# Exchange stiffness from the Heisenberg model

## Statement

Let classical unit vectors $\mathbf e_i$, pointing along equal atomic magnetic moments, interact through

$$H=-\sum_{i\neq j}J_{ij}\,\mathbf e_i\cdot\mathbf e_j ,\qquad J_{ij}=J_{ji},\tag{1}$$

where the double sum counts every pair twice. If the $\mathbf e_i$ follow a slowly varying unit vector field $\mathbf m(\mathbf r)$, the energy density above the uniform state is, to second order in gradients,

$$e=\sum_{\alpha\beta}A_{\alpha\beta}\,\partial_\alpha\mathbf m\cdot\partial_\beta\mathbf m,\qquad A_{\alpha\beta}=\frac{1}{2\Omega}\sum_j J_{0j}R_{j\alpha}R_{j\beta}. \tag{2}$$

Here $\Omega$ is the volume per atom and $\mathbf R_j$ leads from atom 0 to atom $j$. Special cases are as follows.

**Cubic Bravais lattices.** The energy density is $e=A\,(\nabla\mathbf m)^2$, where $(\nabla\mathbf m)^2=\sum_\alpha|\partial_\alpha\mathbf m|^2$ and

$$A=\frac{1}{6\Omega}\sum_jJ_{0j}R_j^2. \tag{3}$$

For $H=-2\sum_{\text{pairs}}J\,\mathbf S_i\cdot\mathbf S_j$, with each nearest-neighbour pair counted once and $\mathbf S_i=S\mathbf e_i$, this becomes $A=nJS^2/a$, with $n=1,2,4$ for the simple, body-centred and face-centred cubic lattice of cube edge $a$.

**Hexagonal close-packed crystal.** With the $z$ axis along $c$,

$$e=A_{ab}\left(|\partial_x\mathbf m|^2+|\partial_y\mathbf m|^2\right)+A_c|\partial_z\mathbf m|^2. \tag{4}$$

If $J_1$ couples the six neighbours in the basal plane and $J_2>0$ the six nearest atoms in the two adjacent planes, then

$$A_{ab}=\frac{2(3J_1+J_2)}{\sqrt3\,c},\qquad A_c=\frac{\sqrt3\,J_2\,c}{a^2}. \tag{5}$$

**Spin waves.** Let $M_s$ be the saturation magnetisation and $\hbar\omega=Dk^2$ the energy of a long spin wave, without anisotropy, applied field or dipolar interaction. Then, for each principal direction,

$$A=\frac{M_s}{g\mu_B}\,\frac{D}{2}. \tag{6}$$

## Premises

1. The couplings $J_{ij}$ have finite range, respect the crystal symmetry and do not depend on the texture.
2. The field $\mathbf m$ varies on a length $L$ that is large compared with this range. Terms of order $L^{-2}$ in the energy density are kept.
3. Periodic boundary conditions hold, so there are no surface terms.
4. The second moments $\sum_jJ_{ij}R_{ij\alpha}R_{ij\beta}$ are the same at every atom $i$.
5. The directions sample one field, $\mathbf e_i=\mathbf m(\mathbf r_i)$. For the hcp crystal, which has two atoms per cell, Step 4 shows that releasing this constraint leaves the stiffness unchanged.

## Proof

### Step 1: from lattice sum to gradient energy

For unit vectors, $\mathbf e_i\cdot\mathbf e_j=1-\tfrac12|\mathbf e_j-\mathbf e_i|^2$. Hence

$$H=-\sum_{i\neq j}J_{ij}+\frac12\sum_{i\neq j}J_{ij}|\mathbf e_j-\mathbf e_i|^2 .$$

The first term is the energy of the uniform state and is dropped. In the second, expand $\mathbf m$ about the midpoint of the bond $\mathbf R=\mathbf r_j-\mathbf r_i$. Even orders cancel in the difference, so

$$\mathbf e_j-\mathbf e_i=(\mathbf R\cdot\nabla)\mathbf m\big|_{\text{mid}}+O(L^{-3}),\qquad |\mathbf e_j-\mathbf e_i|^2=|(\mathbf R\cdot\nabla)\mathbf m|^2_{\text{mid}}+O(L^{-4}).$$

Fix the sublattice of atom $i$ and the vector $\mathbf R$. The midpoints of these bonds form a shifted copy of the Bravais lattice, with one point per primitive cell of volume $V_c$. Surround each point by its Wigner–Seitz cell, which is symmetric under inversion. The linear term of a smooth function then integrates to zero over the cell, and the sum over midpoints equals $V_c^{-1}\int d^3r$ up to a correction of relative order $L^{-2}$.

A cell with $N_c$ atoms has $V_c=N_c\Omega$. By premise 4 its $N_c$ atoms contribute equally, so

$$E=\int d^3r\;\frac{1}{2\Omega}\sum_jJ_{0j}\,|(\mathbf R_j\cdot\nabla)\mathbf m|^2 .$$

Writing out the square gives (2).

### Step 2: what symmetry leaves of the tensor

Let a threefold rotation $C$ about a unit vector $\mathbf n$ leave the symmetric tensor $A_{\alpha\beta}$ unchanged. Then $C(A\mathbf n)=A(C\mathbf n)=A\mathbf n$, so $A\mathbf n$ is parallel to $\mathbf n$, and $\mathbf n$ is an eigenvector. In the plane normal to $\mathbf n$, an eigenvector $\mathbf u$ and its rotated copy $C\mathbf u$ are linearly independent and share one eigenvalue. The tensor therefore has one eigenvalue along $\mathbf n$ and one for the whole normal plane.

For the hcp crystal $\mathbf n$ is the $c$ axis, and (4) follows with

$$A_{ab}=\frac{1}{4\Omega}\sum_jJ_{0j}(x_j^2+y_j^2),\qquad A_c=\frac1{2\Omega}\sum_jJ_{0j}z_j^2. \tag{7}$$

A cubic lattice has threefold axes along all four body diagonals. A second diagonal is neither parallel nor normal to the first, so it has components in both eigenspaces of the first. Since it is an eigenvector too, the two eigenvalues coincide. Thus $A_{\alpha\beta}=A\,\delta_{\alpha\beta}$, and one third of the trace of (2) gives (3).

### Step 3: nearest neighbours in cubic lattices

Counting every pair twice turns $-2\sum_{\text{pairs}}J\,\mathbf S_i\cdot\mathbf S_j$ into $-JS^2\sum_{i\neq j}\mathbf e_i\cdot\mathbf e_j$ over nearest neighbours. Comparison with (1) gives $J_{ij}=JS^2$.

| Lattice | Neighbours | $R^2$ | $\sum_jR_j^2$ | $\Omega$ | $A$ from (3) |
|---|---|---|---|---|---|
| simple cubic | six | $a^2$ | $6a^2$ | $a^3$ | $JS^2/a$ |
| body-centred | eight | $3a^2/4$ | $6a^2$ | $a^3/2$ | $2JS^2/a$ |
| face-centred | twelve | $a^2/2$ | $6a^2$ | $a^3/4$ | $4JS^2/a$ |

The sum is $6a^2$ in all three rows, so $n$ equals the number of atoms per cubic cell.

### Step 4: the hcp crystal

The primitive cell has volume $\sqrt3a^2c/2$ and holds two atoms, A and B, so $\Omega=\sqrt3a^2c/4$. Seen from an A atom, the neighbours are at

- $(\pm a,0,0)$ and $(\pm a/2,\pm\sqrt3a/2,0)$, with all sign combinations, coupled by $J_1$;
- $(0,a/\sqrt3,\pm c/2)$, $(a/2,-a/(2\sqrt3),\pm c/2)$ and $(-a/2,-a/(2\sqrt3),\pm c/2)$, coupled by $J_2$.

Inversion about the midpoint of an A–B bond exchanges the sublattices and reverses all neighbour vectors. Second moments do not change under this reversal, so premise 4 holds. The sums are

$$\sum_jJ_{0j}x_j^2=\sum_jJ_{0j}y_j^2=(3J_1+J_2)a^2,\qquad \sum_jJ_{0j}z_j^2=\tfrac32J_2c^2 .$$

Division by $2\Omega=\sqrt3a^2c/2$ gives (5).

**Freedom of the two sublattices.** Let the directions on A and B deviate from $\mathbf m$ by $\mathbf u$ and $-\mathbf u$, with $\mathbf u\perp\mathbf m$ to first order. In a uniform state this costs $\tfrac12\cdot6J_2|2\mathbf u|^2$ per atom, which is positive for $J_2>0$. A texture can drive $\mathbf u$ at first order in gradients through the term $\mathbf u\cdot(\mathbf v\cdot\nabla)\mathbf m$, where $\mathbf v=\sum_jJ_{0j}\mathbf R_j$. The neighbour vectors listed above give $\mathbf v=0$. The drive is then at most of order $L^{-2}$, the deviation that minimises the energy is at most of order $L^{-2}$, and the energy gained is at most of order $L^{-4}$. The stiffness is unchanged.

**Ratio and direction.** From (5),

$$\frac{A_c}{A_{ab}}=\frac{3J_2c^2}{2a^2(3J_1+J_2)}, \tag{8}$$

which equals 1 when $J_1/J_2=c^2/(2a^2)-1/3$. For $c/a=\sqrt{8/3}$ this condition reads $J_1=J_2$, and both stiffnesses become $2\sqrt2J_1/a$. This agrees with the face-centred value of Step 3 for coupling $JS^2=J_1$ and cube edge $\sqrt2a$, at which the nearest-neighbour distance is also $a$.

If $\mathbf m$ varies along one direction at angle $\theta$ to the $c$ axis, (4) reduces to $e=A(\theta)|\mathbf m'|^2$ with

$$A(\theta)=A_{ab}\sin^2\theta+A_c\cos^2\theta. \tag{9}$$

### Step 5: link to the spin-wave stiffness

Varying $E=\int A|\partial_s\mathbf m|^2d^3r$ for a texture along a direction $s$, and integrating by parts, gives $\delta E=-2\int A\,\partial_s^2\mathbf m\cdot\delta\mathbf m\,d^3r$. The effective field is defined by $\delta E=-M_s\int\mathbf B\cdot\delta\mathbf m\,d^3r$, so $\mathbf B=2(A/M_s)\,\partial_s^2\mathbf m$. Undamped precession with $\gamma=g\mu_B/\hbar>0$ obeys

$$\partial_t\mathbf m=-\gamma\,\mathbf m\times\mathbf B=-\frac{2\gamma A}{M_s}\,\mathbf m\times\partial_s^2\mathbf m .$$

Insert a wave of cone angle $\beta$,

$$\mathbf m=\big(\sin\beta\cos(ks+\omega t),\ \sin\beta\sin(ks+\omega t),\ \cos\beta\big).$$

With $\mathbf m_\perp$ the part of $\mathbf m$ normal to $\hat{\mathbf z}$, the left side is $\omega\,\hat{\mathbf z}\times\mathbf m_\perp$. Since $\partial_s^2\mathbf m=-k^2\mathbf m_\perp$, the right side is $(2\gamma A/M_s)k^2\cos\beta\;\hat{\mathbf z}\times\mathbf m_\perp$. The wave is a solution if $\omega=2\gamma Ak^2\cos\beta/M_s$. For small amplitude, $\beta\to0$,

$$\hbar\omega=2\,\frac{g\mu_BA}{M_s}k^2=Dk^2 ,$$

which is (6).

### Step 6: the same result from the hcp lattice

Here both sublattices move freely. Each atom carries the moment $\mu=M_s\Omega$ and feels the field $\mathbf B_i=-\mu^{-1}\partial H/\partial\mathbf e_i=(2/\mu)\sum_jJ_{ij}\mathbf e_j$, where the factor of two comes from the double counting in (1). Write $\epsilon_i=e_{ix}+ie_{iy}$ for small deviations from $\hat{\mathbf z}$. The precession equation becomes, to first order,

$$\frac{d\epsilon_i}{dt}=\frac{2i\gamma}{\mu}\sum_jJ_{ij}(\epsilon_i-\epsilon_j).$$

A wave $\epsilon_i\propto e^{i(\mathbf k\cdot\mathbf r_i+\omega t)}$, with separate amplitudes on A and B, leads to a Hermitian two-by-two matrix whose lower eigenvalue is

$$\hbar\omega=2\,\frac{g\mu_B}{\mu}\left[6J_1+6J_2-J_{AA}(\mathbf k)-|J_{AB}(\mathbf k)|\right], \tag{10}$$

$$J_{AA}=2J_1\left[\cos k_xa+2\cos\tfrac{k_xa}{2}\cos\tfrac{\sqrt3k_ya}{2}\right],$$

$$J_{AB}=2J_2\cos\tfrac{k_zc}{2}\left[e^{ik_ya/\sqrt3}+2e^{-ik_ya/(2\sqrt3)}\cos\tfrac{k_xa}{2}\right].$$

The imaginary part of $J_{AB}$ starts at third order in $k$, because $\mathbf v=0$, and so does not enter $|J_{AB}|$ at second order. With $k_\perp^2=k_x^2+k_y^2$, the bracket in (10) becomes

$$\tfrac12(3J_1+J_2)a^2k_\perp^2+\tfrac34J_2c^2k_z^2=\Omega\left(A_{ab}k_\perp^2+A_ck_z^2\right).$$

Since $\mu=M_s\Omega$, this gives $D_{ab}=2(g\mu_B/M_s)A_{ab}$ and $D_c=2(g\mu_B/M_s)A_c$, in agreement with (6). $\qquad\blacksquare$

## Numerical illustration: basal and axial stiffness in a model of hcp Co

The model is an hcp ferromagnet with two couplings, set up to represent hcp Co. All its parameters are assumed: $a$ = 0.25 nm, $c$ = 0.40 nm, $J_1$ = 15 meV and $J_2$ = 13 meV in the convention of (1), a moment of 1.7 $\mu_B$ per atom, and $g$ = 2. The results below belong to this model.

The volume per atom is $\Omega=\sqrt3a^2c/4$ = 0.0108 nm³, and the magnetisation is $M_s=\mu/\Omega$ = 1.46 × 10⁶ A/m. Equations (5) and (6) give:

| Direction of variation | $A$ (J/m) | $D$ (meV nm²) |
|---|---|---|
| in the basal plane | 2.68 × 10⁻¹¹ | 4.26 |
| along $c$ | 2.31 × 10⁻¹¹ | 3.67 |

The ratio is $A_c/A_{ab}$ = 0.861. The axial stiffness is the smaller one because $J_1/J_2$ = 1.15 exceeds the value 0.947 at which (8) equals 1.

The gradient expansion can be compared with the lattice sum for a spiral in which $\mathbf m$ turns in a fixed plane by the angle $\mathbf q\cdot\mathbf r$. The continuum energy density is $Aq^2$, and the lattice sum is $\Omega^{-1}\sum_jJ_{0j}(1-\cos\mathbf q\cdot\mathbf R_j)$. For a period of 10 nm:

| Direction of $\mathbf q$ | $Aq^2$ (J/cm³) | Lattice sum (J/cm³) |
|---|---|---|
| $x$, in the basal plane | 10.590 | 10.576 |
| $z$, along $c$ | 9.1149 | 9.1030 |

At this period the continuum value exceeds the lattice sum by less than 0.5 percent in both directions.

How does the lattice sum approach the continuum stiffness as the spiral becomes longer? The plot shows the lattice sum divided by $q^2$ against the period, with $J_1$ = 15 meV, $J_2$ = 13 meV, $a$ = 0.25 nm and $c$ = 0.40 nm held fixed; the horizontal lines mark $A_{ab}$ and $A_c$ from (5). Both curves rise towards their lines from below, so the gradient expansion overestimates the energy most at short periods, while the spiral along $c$ remains the cheaper one throughout the range shown.

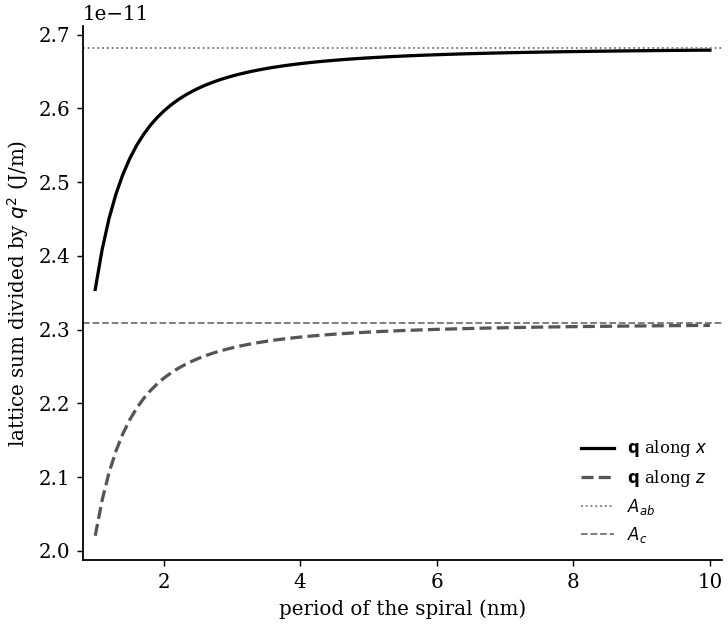

